# Weinhold's Gram-determinant bound on expectation values

## 1. Premises and notation

Let $\psi$ be a state that we cannot write down and $\phi$ a trial state that we can. We shall bound the expectation value of a non-negative operator $A$ in $\psi$ from below, using three numbers: the mean of $A$ in $\phi$, the spread of $A$ in $\phi$, and the overlap of the two states.

Inner products are antilinear in their first argument. The premises are these.

- **P1.** $\psi$ and $\phi$ are vectors of unit norm in a complex Hilbert space.
- **P2.** $A$ is self-adjoint, and $\phi$ lies in its domain, so that $A\phi$ has finite norm.
- **P3** (used from Section 4 on). $A\ge0$, the mean of $A$ in $\phi$ is positive, and $\psi$ lies in the domain of the non-negative square root $A^{1/2}$.

The mean $a$ and the spread $\Delta A\ge0$ are defined by

$$a=\langle A\rangle_\phi=\langle\phi|A\phi\rangle,\qquad (\Delta A)^2=\|(A-a)\phi\|^2=\|A\phi\|^2-a^2. \tag{1}$$

The mean is real because $A$ is self-adjoint, and the last form follows by expanding the norm. The overlap $S=|\langle\psi|\phi\rangle|$ lies between 0 and 1 by the Cauchy–Schwarz inequality. The two unknown quantities are

$$T=\langle\psi|A|\phi\rangle,\qquad X=\langle\psi|A|\psi\rangle=\|A^{1/2}\psi\|^2,$$

where $X$ is defined under P3. Multiplying $\psi$ by a phase factor changes none of $S$, $|T|$ and $X$. We choose that phase so that $\langle\psi|\phi\rangle=S$. The number $T$ may still be complex.

## 2. The sign of a Gram determinant

The Gram matrix of vectors $v_1,\dots,v_n$ has the entries $G_{ij}=\langle v_i|v_j\rangle$. It is Hermitian, because exchanging the two vectors conjugates their inner product.

> **Predict.** For a column $c$ of complex numbers, write $c^\dagger Gc$ as a property of a single vector. What follows for $\det G$?

Collecting the sums inside the inner product gives

$$c^\dagger Gc=\sum_{i,j}c_i^*\langle v_i|v_j\rangle c_j=\Big\|\sum_j c_jv_j\Big\|^2\ge0.$$

Take $c$ to be a normalised eigenvector of $G$. The left side is then the eigenvalue, so no eigenvalue is negative. The determinant is the product of the eigenvalues, and therefore

$$\det G\ge0. \tag{2}$$

A zero eigenvalue means that some non-trivial combination of the vectors has zero norm. Equality in (2) is thus equivalent to linear dependence. For two vectors, (2) reads $\|v_1\|^2\|v_2\|^2\ge|\langle v_1|v_2\rangle|^2$, which is the Cauchy–Schwarz inequality.

## 3. Confining the mixed matrix element

> **Predict.** Treat $S$, $a$ and $\Delta A$ as known. Which three vectors have a Gram matrix that contains these numbers, the unknown $T$, and no further unknown?

The vectors are $\psi$, $\phi$ and $A\phi$. The operator acts on the trial state, where we can evaluate it, and $\|A\phi\|^2=a^2+(\Delta A)^2$ by (1). In this order the vectors give

$$G=\begin{pmatrix}1&S&T\\ S&1&a\\ T^*&a&a^2+(\Delta A)^2\end{pmatrix}.$$

Expansion along the first row yields

$$\det G=(\Delta A)^2-S\left[Sa^2+S(\Delta A)^2-aT^*\right]+T\,(Sa-T^*).$$

> **Predict.** Group the terms that contain $T$ and complete the square. To what region of the complex plane does (2) confine $T$?

The terms $-S^2a^2+Sa(T+T^*)-|T|^2$ add up to $-|T-Sa|^2$. What remains is $(1-S^2)(\Delta A)^2$, so

$$\det G=(1-S^2)(\Delta A)^2-|T-Sa|^2.$$

By (2), $T$ lies in a disc centred on the real number $Sa$:

$$|T-Sa|\le\Delta A\sqrt{1-S^2}. \tag{3}$$

The triangle inequality gives $\big||T|-S|a|\big|\le|T-Sa|$. Combining it with (3) produces a statement that no longer depends on our choice of phase:

$$\boxed{S|a|-\Delta A\sqrt{1-S^2}\;\le\;|\langle\psi|A|\phi\rangle|\;\le\;S|a|+\Delta A\sqrt{1-S^2}} \tag{4}$$

This rests on P1 and P2, so it holds for an operator of either sign or of indefinite sign.

> **Predict.** The radius of the disc is a product of two factors. Each is the length of a vector. Which vectors are they?

Split both $A\phi$ and $\psi$ into a part along $\phi$ and a remainder:

$$A\phi=a\phi+\eta,\qquad \psi=S\phi+\xi.$$

Both remainders are orthogonal to $\phi$. Their lengths are $\|\eta\|=\Delta A$ and $\|\xi\|=\sqrt{1-S^2}$, and the cross terms drop out of the inner product, leaving $T=Sa+\langle\xi|\eta\rangle$. The data fix the lengths of the two remainders and leave their relative direction open. The disc shrinks to a point if the trial state coincides with $\psi$, so that $\xi=0$, or if it is an eigenvector of $A$, so that $\eta=0$.

## 4. From the mixed element to the expectation value

The unknown $X$ has $\psi$ on both sides of the operator, whereas $T$ has it on one side. We now add P3 to connect them.

> **Predict.** Which pair of vectors has $X$ and $a$ on the diagonal of its Gram matrix and $T$ off the diagonal?

The pair is $A^{1/2}\psi$ and $A^{1/2}\phi$. The self-adjoint square root exists by the spectral theorem because $A\ge0$. Moving it across the inner product gives $\langle A^{1/2}\psi|A^{1/2}\phi\rangle=T$, and (2) becomes

$$\det\begin{pmatrix}X&T\\T^*&a\end{pmatrix}=Xa-|T|^2\ge0.$$

Since $a>0$, we may divide by it:

$$X\ge\frac{|T|^2}{a}. \tag{5}$$

> **Predict.** We want to insert the lower limit of (4) into (5). What must be checked before that limit is squared?

Squaring preserves an inequality between non-negative numbers, so the lower limit must not be negative. Under that condition we obtain **Weinhold's bound**:

$$\boxed{\langle\psi|A|\psi\rangle\;\ge\;W=\frac{\left(Sa-\Delta A\sqrt{1-S^2}\right)^2}{a},\qquad\text{provided } Sa\ge\Delta A\sqrt{1-S^2}} \tag{6}$$

Both sides of the proviso are non-negative. Squaring it and collecting the terms in $S^2$ gives the equivalent form

$$S^2\ge\frac{(\Delta A)^2}{a^2+(\Delta A)^2}. \tag{7}$$

The larger the relative spread $\Delta A/a$, the larger the overlap needed before (6) gives a positive bound.

## 5. What the three numbers can and cannot determine

Introduce two angles by

$$S=\cos\theta,\qquad \tan\gamma=\frac{\Delta A}{a},$$

with $0\le\theta\le\pi/2$ and $0\le\gamma<\pi/2$. The bracket in (6) becomes $a(\cos\theta-\tan\gamma\,\sin\theta)$. The addition theorem for the cosine turns this into $a\cos(\theta+\gamma)/\cos\gamma$, so that

$$W=a\,\frac{\cos^2(\theta+\gamma)}{\cos^2\gamma},\qquad \theta+\gamma\le\frac{\pi}{2}. \tag{8}$$

> **Predict.** Suppose that $S$ is unknown but that we can prove $S\ge S_0$. May $S_0$ replace $S$ in (6)?

It may, provided $S_0=\cos\theta_0$ itself satisfies (7). Then $\theta\le\theta_0$ and $\theta_0+\gamma\le\pi/2$. The squared cosine decreases between 0 and $\pi/2$, so

$$X\ge W(S)\ge W(S_0). \tag{9}$$

The same monotonicity shows that $W\le a$, with equality at $S=1$. The derivative of (8) at $\theta=0$ is $-2a\tan\gamma$, which gives

$$W=a-2\,\Delta A\,\theta+O(\theta^2). \tag{10}$$

Because $\sin\theta=\sqrt{1-S^2}$, the gap between $W$ and $a$ closes as the square root of $1-S^2$ when $\Delta A>0$.

> **Predict.** We used two inequalities in succession. Can both be equalities at once, or could a better bound be built from the same $a$, $\Delta A$ and $S$?

Both can be equalities at once. In three dimensions take

$$A=\begin{pmatrix}a/\cos^2\gamma&0&0\\0&0&0\\0&0&M\end{pmatrix},\qquad \phi=\begin{pmatrix}\cos\gamma\\ \sin\gamma\\0\end{pmatrix},$$

with any $M\ge0$. The mean is $a$, and $\|A\phi\|^2=a^2/\cos^2\gamma$, so the spread is $a\tan\gamma$ as required. Now choose

$$\psi=\big(\cos(\theta+\gamma),\ \sin(\theta+\gamma),\ 0\big)^{\mathsf T}.$$

Its overlap with $\phi$ is $\cos\theta$, and its expectation value is $a\cos^2(\theta+\gamma)/\cos^2\gamma=W$. Every set of data that satisfies (7) is therefore shared by a case in which $X=W$. No larger lower bound follows from those three numbers and P1–P3.

> **Predict.** If (7) fails, the squared expression in (6) is still a positive number. Is it still a lower bound?

It is not. Failure of (7) means $S<\sin\gamma$, and with the same $A$ and $\phi$ we can then form the unit vector

$$\psi=\Big(0,\ \frac{S}{\sin\gamma},\ \sqrt{1-\frac{S^2}{\sin^2\gamma}}\Big)^{\mathsf T}.$$

It has overlap $S$ with $\phi$, and for $M=0$ it gives $X=0$. Below the threshold (7), the best bound from these data is $X\ge0$.

The same matrix shows that the three numbers give no upper bound when $S<1$. The state $\psi=(S\cos\gamma,\ S\sin\gamma,\ \sqrt{1-S^2})^{\mathsf T}$ has overlap $S$ and

$$X=S^2a+(1-S^2)M.$$

This grows without limit as $M$ increases, while $a$, $\Delta A$ and $S$ stay fixed.

## 6. A lower bound on the overlap

To use (9) we need a value of $S_0$ that can be found without knowing $\psi$. We obtain it from energies, under one further premise.

- **P4.** $\psi$ is an eigenvector of a self-adjoint Hamiltonian $H$ with eigenvalue $E_0$, and $\phi$ lies in the domain of $H$. Numbers $\epsilon$ and $\beta$ are known such that $E_0\ge\epsilon$, such that $H\ge\beta$ on the subspace orthogonal to $\psi$, and such that $E_\phi=\langle\phi|H|\phi\rangle<\beta$.

> **Predict.** Any part of $\phi$ orthogonal to $\psi$ has an energy of at least $\beta$ per unit squared norm. How large can that part be if the mean energy is $E_\phi$?

Write $\phi=S\psi+\phi_\perp$, where $\phi_\perp$ is orthogonal to $\psi$ and has squared norm $1-S^2$. The cross terms in the energy vanish, because $\langle\phi_\perp|H\psi\rangle=E_0\langle\phi_\perp|\psi\rangle=0$. Hence

$$E_\phi=S^2E_0+\langle\phi_\perp|H|\phi_\perp\rangle\ge S^2\epsilon+(1-S^2)\beta.$$

Rearranged, this is $S^2(\beta-\epsilon)\ge\beta-E_\phi$. The right side is positive by P4, so $\beta-\epsilon$ is positive too. Division gives Eckart's inequality in the form

$$S^2\ge S_0^2=\frac{\beta-E_\phi}{\beta-\epsilon}. \tag{11}$$

## 7. A two-electron ion and its trial state

Consider two non-relativistic electrons bound to a point nucleus of charge number $Z$, held fixed at the origin. The spins form a singlet, so the spatial functions are symmetric under exchange. In atomic units, with lengths in Bohr radii $a_0$ and energies in hartrees $E_{\rm h}$,

$$H=H_0+\frac1{r_{12}},\qquad H_0=\sum_{i=1}^2\Big(-\frac12\nabla_i^2-\frac Z{r_i}\Big).$$

Here $r_i$ is the distance of electron $i$ from the nucleus and $r_{12}$ is the distance between the electrons. By Kato's theorem, $H$ is self-adjoint on the domain of the kinetic energy. We take $\psi$ to be its ground state and choose

$$A=\frac1{r_1}+\frac1{r_2},\qquad \phi=\frac{\zeta^3}{\pi}\exp[-\zeta(r_1+r_2)],\qquad \zeta>0.$$

The operator $A$ multiplies by a positive function, so $A\ge0$. An eigenfunction of $H$ has finite kinetic energy, and Hardy's inequality $\|\psi/r_i\|\le2\|\nabla_i\psi\|$ then makes $X$ finite, as P3 requires.

> **Predict.** The operator is singular at the nucleus. Is its spread in $\phi$ finite, and does $\Delta A/a$ depend on $\zeta$?

In $\phi$ the electrons are independent, each with the radial probability density $p(r)=4\zeta^3r^2\exp(-2\zeta r)$. The factor $r^2$ cancels the singularity of $1/r^2$, and

$$\int_0^\infty\frac{p(r)}{r}\,dr=\zeta,\qquad \int_0^\infty\frac{p(r)}{r^2}\,dr=2\zeta^2.$$

The square of $A$ has two terms $1/r_i^2$ and a cross term $2/(r_1r_2)$, whose mean factorises. Thus $\|A\phi\|^2=4\zeta^2+2\zeta^2=6\zeta^2$, which is finite, as P2 requires. By (1),

$$a=2\zeta,\qquad \Delta A=\sqrt2\,\zeta. \tag{12}$$

The relative spread is $\tan\gamma=1/\sqrt2$ for every $\zeta$, and the condition (7) becomes $S^2\ge1/3$.

The energy estimates will need the means of $r_{12}^k$ for $k=-1$ and $k=1$. Let $r$ be the larger of the two radii, $tr$ the smaller, and $\mu$ the cosine of the angle between the two position vectors. Then $r_{12}^2=r^2(1+t^2-2t\mu)$. The angular average of $r_{12}^k$ is $r^kf_k(t)$, where

$$f_k(t)=\frac12\int_{-1}^1(1+t^2-2t\mu)^{k/2}\,d\mu=\frac{(1+t)^{k+2}-(1-t)^{k+2}}{2(k+2)\,t}.$$

In particular, $f_{-1}=1$ and $f_1=1+t^2/3$. Either electron may be the outer one, which supplies a factor 2, and the integral over $r$ is a factorial integral:

$$\langle r_{12}^k\rangle_\phi=2\int_0^1dt\,f_k(t)\int_0^\infty p(r)\,p(tr)\,r^{k+1}dr=\frac{(k+5)!}{2(2\zeta)^k}\int_0^1\frac{t^2f_k(t)}{(1+t)^{k+6}}\,dt.$$

The substitution $w=t/(1+t)$ makes both integrands polynomials:

$$\langle r_{12}^{-1}\rangle_\phi=24\zeta\int_0^{1/2}w^2(1-w)\,dw=\frac{5\zeta}{8},$$

$$\langle r_{12}\rangle_\phi=\frac{180}{\zeta}\int_0^{1/2}\Big[w^2(1-w)^3+\frac{w^4(1-w)}{3}\Big]dw=\frac{35}{16\zeta}. \tag{13}$$

Since $|\nabla_i\phi|=\zeta\phi$, each electron has kinetic energy $\zeta^2/2$. The attraction to the nucleus contributes $-Za=-2Z\zeta$. Adding the repulsion gives

$$E_\phi=\zeta^2-2Z\zeta+\frac{5\zeta}{8}.$$

> **Predict.** For fixed $\epsilon$ and $\beta$, which exponent makes the overlap bound (11) largest?

The bound grows as $E_\phi$ falls, so we take the exponent that minimises the energy. Setting $dE_\phi/d\zeta=0$ gives, for $Z>5/16$,

$$\zeta=Z-\frac5{16},\qquad E_\phi=-\zeta^2. \tag{14}$$

## 8. The two energy floors

The operator $H_0$ describes two independent hydrogen-like electrons. Its bound levels are $-\tfrac12Z^2(n_1^{-2}+n_2^{-2})$, with positive integers $n_1$ and $n_2$, and its continuum starts at $-Z^2/2$. The lowest level, $-Z^2$, is non-degenerate. Its eigenfunction $\chi$ is the trial function with $\zeta$ replaced by $Z$. The rest of the spectrum lies at or above the level with quantum numbers 1 and 2, which we take as

$$\beta=-\frac{5Z^2}{8}. \tag{15}$$

For a normalised function $g$ in the domain of $H$, put $q=|\langle\chi|g\rangle|^2$. The spectral decomposition of $H_0$ gives

$$\langle g|H_0|g\rangle\ge-Z^2q+\beta(1-q).$$

> **Predict.** Dropping the positive repulsion would give the floor $-Z^2$. Which two-vector Gram determinant keeps part of the repulsion?

Take the vectors $r_{12}^{-1/2}g$ and $r_{12}^{1/2}\chi$. Their inner product is $\langle g|\chi\rangle$, because the powers of $r_{12}$ cancel. Inequality (2), together with (13) at $\zeta=Z$, gives

$$\langle g|r_{12}^{-1}|g\rangle\ge\frac{q}{\langle\chi|r_{12}|\chi\rangle}=\frac{16Z}{35}\,q.$$

Adding the two estimates, we find

$$\langle g|H|g\rangle\ge\epsilon q+\beta(1-q),\qquad \epsilon=-Z^2+\frac{16Z}{35}. \tag{16}$$

> **Predict.** Suppose that $E_\phi<\beta$. How does (16) establish the other parts of P4?

Every $g$ orthogonal to $\chi$ has $q=0$, and so has an energy of at least $\beta$. By the min–max theorem, the spectrum of $H$ below $\beta$ then consists of at most one eigenvalue, counted with multiplicity. By the variational principle, $E_\phi<\beta$ shows that there is spectrum below $\beta$. There is therefore a non-degenerate ground state $\psi$ with $E_0<\beta$, and $H\ge\beta$ on its orthogonal complement.

Finally, put $g=\psi$ in (16). The right side is a weighted mean of $\epsilon$ and $\beta$ that does not exceed $E_0$. Since $E_0<\beta$, the smaller of the two numbers is $\epsilon$, and $E_0\ge\epsilon$. This completes P4.

Substituting (14), (15) and (16) in (11), and then (12) in (6) and (9), gives

$$S_0^2=\frac{\zeta^2-5Z^2/8}{3Z^2/8-16Z/35},\qquad X\ge W(S_0)=2\zeta\left(S_0-\sqrt{\frac{1-S_0^2}{2}}\right)^2. \tag{17}$$

For the Hamiltonian of Section 7, this holds whenever $E_\phi<\beta$ and $S_0^2\ge1/3$.

## 9. From the expectation value to the shielding

In this section we use SI units, with elementary charge $e$, electron mass $m_e$ and vacuum permeability $\mu_0$. Apply a uniform field $\mathbf B$ along $z$, with vector potential $\tfrac12\mathbf B\times\mathbf r$. The shielding constant $\sigma$ is defined, to first order in the field, by writing the field that the electrons produce at the nucleus as $\mathbf B_{\rm ind}=-\sigma\mathbf B$.

The ground state is non-degenerate, and $H$ commutes with rotations and with complex conjugation. Hence $\psi$ has zero orbital angular momentum and can be taken real, and its electron density $n(r)$, normalised to 2, is spherical. The term of the Hamiltonian linear in $\mathbf B$ contains the total orbital and spin angular momenta. Both annihilate this singlet state, which is therefore unchanged to first order.

A real wavefunction carries no current through its gradient. What remains is the diamagnetic current density, which comes from the vector potential:

$$\mathbf j=-\frac{e^2}{2m_e}\,n(r)\,\mathbf B\times\mathbf r.$$

> **Predict.** The current per electron grows in proportion to $r$, and the Biot–Savart field of a current element falls as $1/r^2$. Which moment of the density sets $\sigma$?

It is the mean of $1/r$. The Biot–Savart law gives the field at the origin as

$$\mathbf B_{\rm ind}=\frac{\mu_0}{4\pi}\int\frac{\mathbf r\times\mathbf j}{r^3}\,d^3r.$$

The $z$ component of $\mathbf r\times(\mathbf B\times\mathbf r)$ is $Br^2\sin^2\vartheta$, where $\vartheta$ is the polar angle, and the transverse components average to zero. The spherical average of $\sin^2\vartheta$ is $2/3$. With the fine-structure constant $\alpha$, for which $\mu_0e^2/(4\pi m_e)=\alpha^2a_0$, we arrive at Lamb's formula:

$$\sigma=\frac{\mu_0e^2}{12\pi m_e}\int\frac{n(r)}{r}\,d^3r=\frac{\alpha^2}{3}\,X. \tag{18}$$

Here $X$ is the numerical value of $\langle 1/r_1+1/r_2\rangle$ in units of $1/a_0$. The coefficient is positive, so a lower bound on $X$ is a lower bound on $\sigma$.

## 10. Numerical illustration: Li⁺

For Li⁺ the nuclear charge number is $Z$ = 3. Equations (12) and (14)–(16) give the following values.

| Quantity | Value | Unit |
|---|---|---|
| Exponent $\zeta$ | 2.6875 | $1/a_0$ |
| Trial mean $a$ | 5.3750 | $1/a_0$ |
| Spread $\Delta A$ | 3.8007 | $1/a_0$ |
| Trial energy $E_\phi$ | -7.2227 | $E_{\rm h}$ |
| Ground-state floor $\epsilon$ | -7.6286 | $E_{\rm h}$ |
| Floor $\beta$ of the remaining spectrum | -5.6250 | $E_{\rm h}$ |

> **Predict.** Which two conditions must be checked before (17) is used?

The first is $E_\phi<\beta$, which the table confirms. The second concerns the overlap: (17) gives $S_0^2$ = 0.7974, which exceeds $1/3$.

The two terms in the bracket of (6) are $S_0a$ = 4.800 and $\Delta A\sqrt{1-S_0^2}$ = 1.711, in units of $1/a_0$. Their difference is 3.089. Squaring it, dividing by $a$ and rounding downward gives

**$\langle\psi|\,1/r_1+1/r_2\,|\psi\rangle\ge$ 1.775 $a_0^{-1}$.**

By exchange symmetry, the mean of $1/r$ for one electron is half the expectation value on the left. Equation (18), again rounded downward, gives the shielding bound in parts per million:

**$\sigma\ge$ 31.5 ppm.**

This bound belongs to the non-relativistic ion with a fixed point nucleus, and it has used no knowledge of $\psi$ beyond what Section 8 proved. Inserting the trial mean $a$ in (18) instead would give 95.4 ppm, a value that the derivation places on neither side of $\sigma$. The bound is the fraction 0.330 of that trial value.

> **Predict.** With the same trial function, how large an overlap would have to be proved for the bound to reach the fraction $F$ = 0.9 of the trial value? Use (10) to decide whether $1-S_0^2$ must be larger or smaller than $1-F$.

It must be smaller, because by (10) the loss is of first order in $\theta$, whereas $1-S^2$ is of second order. Setting $W=Fa$ in (8) and solving for the angle gives

$$\theta_0=\arccos\big(\sqrt F\cos\gamma\big)-\gamma.$$

With $\gamma$ = 0.6155 rad, the required angle is $\theta_0$ = 0.0692 rad, which corresponds to $S_0^2$ = 0.9952. To establish a shielding of at least 85.9 ppm by (6) with this trial function, one would have to prove that the part of $\phi$ orthogonal to the ground state has a squared norm of at most 0.0048.

The ratio $W/a$ from (6) is plotted against $S^2$ for the relative spread $\Delta A/a=1/\sqrt2$ of our trial function and for two smaller spreads, with the bound set to zero below the threshold (7). Our curve leaves zero at $S^2=1/3$, has reached only 0.330 at the value $S_0^2$ = 0.7974 proved for Li⁺, and crosses $F$ = 0.9 only in its final steep rise, at $S^2$ = 0.9952. A smaller relative spread lowers the threshold and, above it, gives a larger fraction of the trial mean at the same overlap, as long as $S<1$.

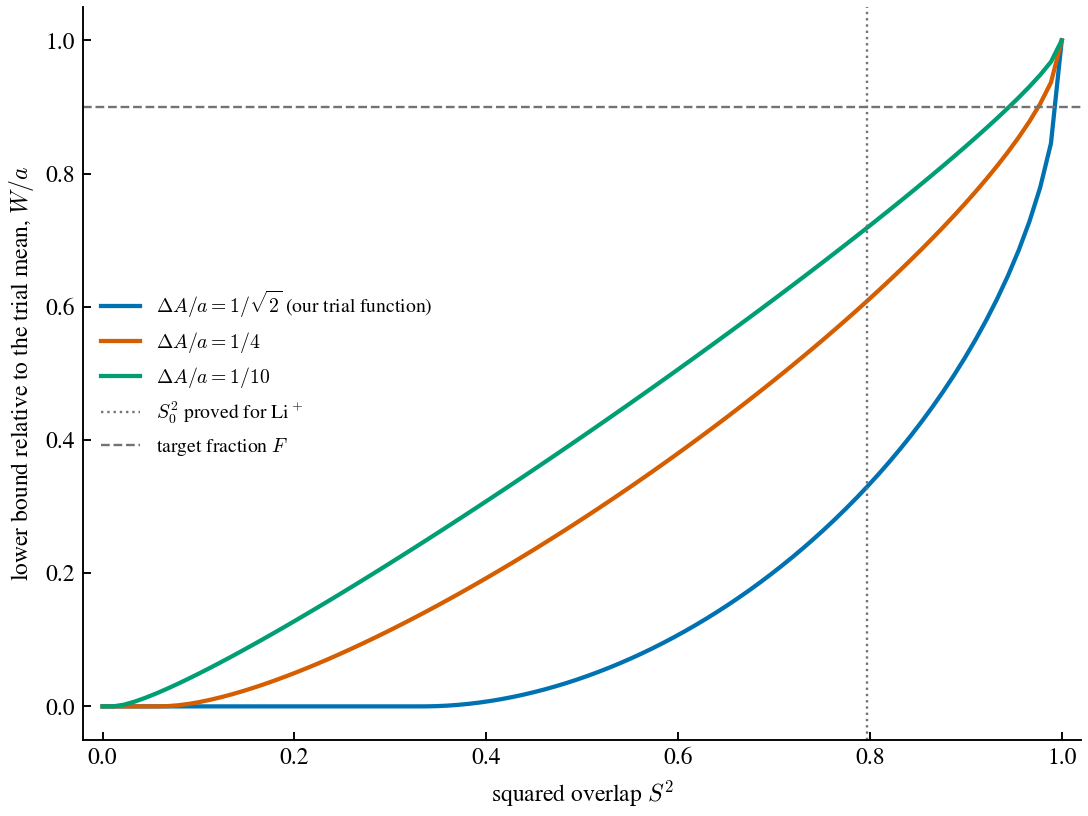

